Dear colleague,

Five cathodic rate constants for V³⁺ + e⁻ → V²⁺ at mercury in acid give the reorganization energy λ in two ways, from the slope and from the curvature of the Tafel plot. The values below are made for the exercise and rounded as data are, so the parameters we infer belong to the model and not to a real vanadium solution.

The overpotential η is the electrode potential minus the formal potential, and negative η drives reduction. The rate constant k is the reduction flux divided by the V³⁺ concentration at the electrode. At T = 298 K:

η = −40 mV: k = 0.00217 cm/s
η = −120 mV: k = 0.00893 cm/s
η = −200 mV: k = 0.0350 cm/s
η = −280 mV: k = 0.118 cm/s
η = −360 mV: k = 0.345 cm/s

Each ln k has an independent error of standard deviation σ = 0.02. The formal potential has a separate standard error u = 5 mV, which shifts all five η together. We want λ, the rate constant k₀ at η = 0, and the transfer coefficient α.

The model

Let e be the elementary charge and θ Boltzmann's constant times T. Assume that one electron comes from the Fermi level, that nuclear motion is classical, that work terms vanish and that the rate prefactor is independent of potential. Along a reaction coordinate q, take free-energy parabolas of equal curvature: λq² for V³⁺ plus the electron, and λ(q − 1)² + eη for V²⁺. They cross at q* = (λ + eη)/(2λ), which lies between the minima for e|η| < λ, the range we adopt. The barrier is

ΔG‡ = λq*² = (λ + eη)²/(4λ).

With k proportional to exp(−ΔG‡/θ),

ln(k/k₀) = −eη/(2θ) − e²η²/(4λθ).

Define the cathodic transfer coefficient by the local slope:

α = −(θ/e) d(ln k)/dη = 1/2 + eη/(2λ).

It falls below 1/2 as η goes negative.

The inversion

Label the points j = −2, …, 2 in the order listed, so that ηⱼ = ηₘ − jh, with midpoint ηₘ = −200 mV and step h = 80 mV. Let yⱼ be the natural logarithm of k in cm/s. The model is a quadratic in j, which we write as

yⱼ = a + bj + c(j² − 2).

The functions 1, j and j² − 2 are orthogonal on these points, with squared norms 5, 10 and 14. Least squares therefore gives

a = Σyⱼ/5 = -3.481,
b = Σjyⱼ/10 = 1.2719,
c = Σ(j² − 2)yⱼ/14 = -0.0596,

with uncorrelated errors σ/√5, σ/√10 and σ/√14. The squared residuals, summed and divided by σ², give χ² = 2.6, against an expectation of 2 for five points and three coefficients.

The fitted slope gives αⱼ = θ(b + 2cj)/(eh), with standard error (θσ/(eh))√(1/10 + 2j²/7):

α = 0.485 ± 0.007 at −40 mV,
α = 0.408 ± 0.002 at −200 mV,
α = 0.332 ± 0.007 at −360 mV.

A constant α would require c = 0, whereas c lies 11 standard errors below zero.

Substituting ηⱼ into the model gives b = ehαₘ/θ, where αₘ = 1/2 + eηₘ/(2λ), and c = −e²h²/(4λθ). Hence the slope and the curvature yield the two estimates

λ₁ = eηₘ/(2αₘ − 1), λ₂ = −e²h²/(4θc).

How the errors carry through

I work to first order in the errors. Since λ₂ is proportional to 1/c, its relative standard error is that of c:

σ/(√14 |c|) = 4λ₂θσ/(√14 e²h²).

Thus λ₂ = 1.05 ± 0.09 eV. Doubling h at fixed σ would divide this error by four. The formal potential does not enter, because λ₂ involves potential differences alone.

For λ₁, the derivative ∂λ₁/∂αₘ = −2λ₁²/(eηₘ) turns the error θσ/(√10 eh) of αₘ into

2λ₁²θσ/(√10 e²h|ηₘ|) = 0.024 eV.

At fixed αₘ, λ₁ is proportional to ηₘ, so the formal potential contributes λ₁u/|ηₘ| = 0.027 eV. Adding in quadrature gives λ₁ = 1.09 ± 0.04 eV. The slope gives the smaller error, but it relies on knowing where η = 0 lies and on α being 1/2 there.

Because b, c and the formal potential have uncorrelated errors, so do λ₁ and λ₂. Their difference, 0.04 ± 0.10 eV, is smaller than its standard error, so one λ accounts for both slope and curvature. Both estimates exceed the largest e|η|, as the model requires.

The point η = 0 corresponds to j₀ = ηₘ/h, where the fit gives k₀ = 9.9 × 10⁻⁴ cm/s. The rate errors contribute

σ√(1/5 + j₀²/10 + (j₀² − 2)²/14) = 0.029

to the standard error of ln k₀. The formal potential contributes eu/(2θ) = 0.097, which is the larger part, for a total of 0.10.

Compared with the straight Tafel line for α = 1/2 through the same k₀, the five rate constants and their quadratic fit fall increasingly short as η goes negative at 298 K. On the logarithmic axis the two curves nearly coincide close to η = 0, but at −360 mV the line lies a factor of 3.2 above the data. In the model this gap in ln k is the term e²η²/(4λθ), which carries the information on λ.

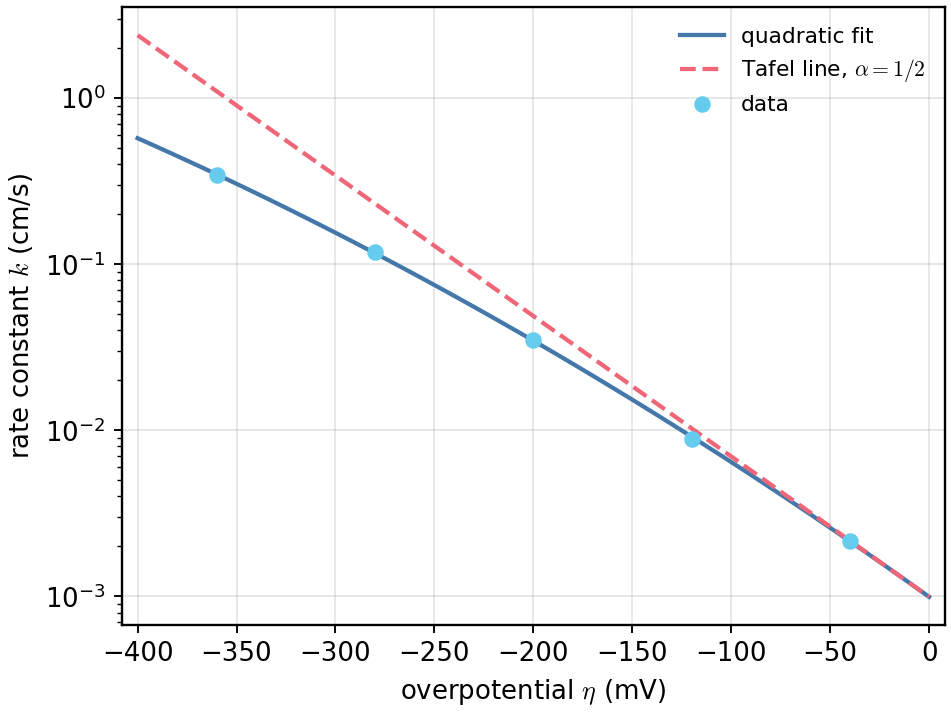

Finally, suppose the rates carry a systematic factor exp(εj²/4), equal to 1 at the midpoint and exp(ε) at both ends. It adds ε/4 to c and leaves b and every residual unchanged, so χ² cannot reveal it. An assumed ε = 0.02 moves λ₂ to 1.14 eV while λ₁ stays put.

With best wishes from the theory desk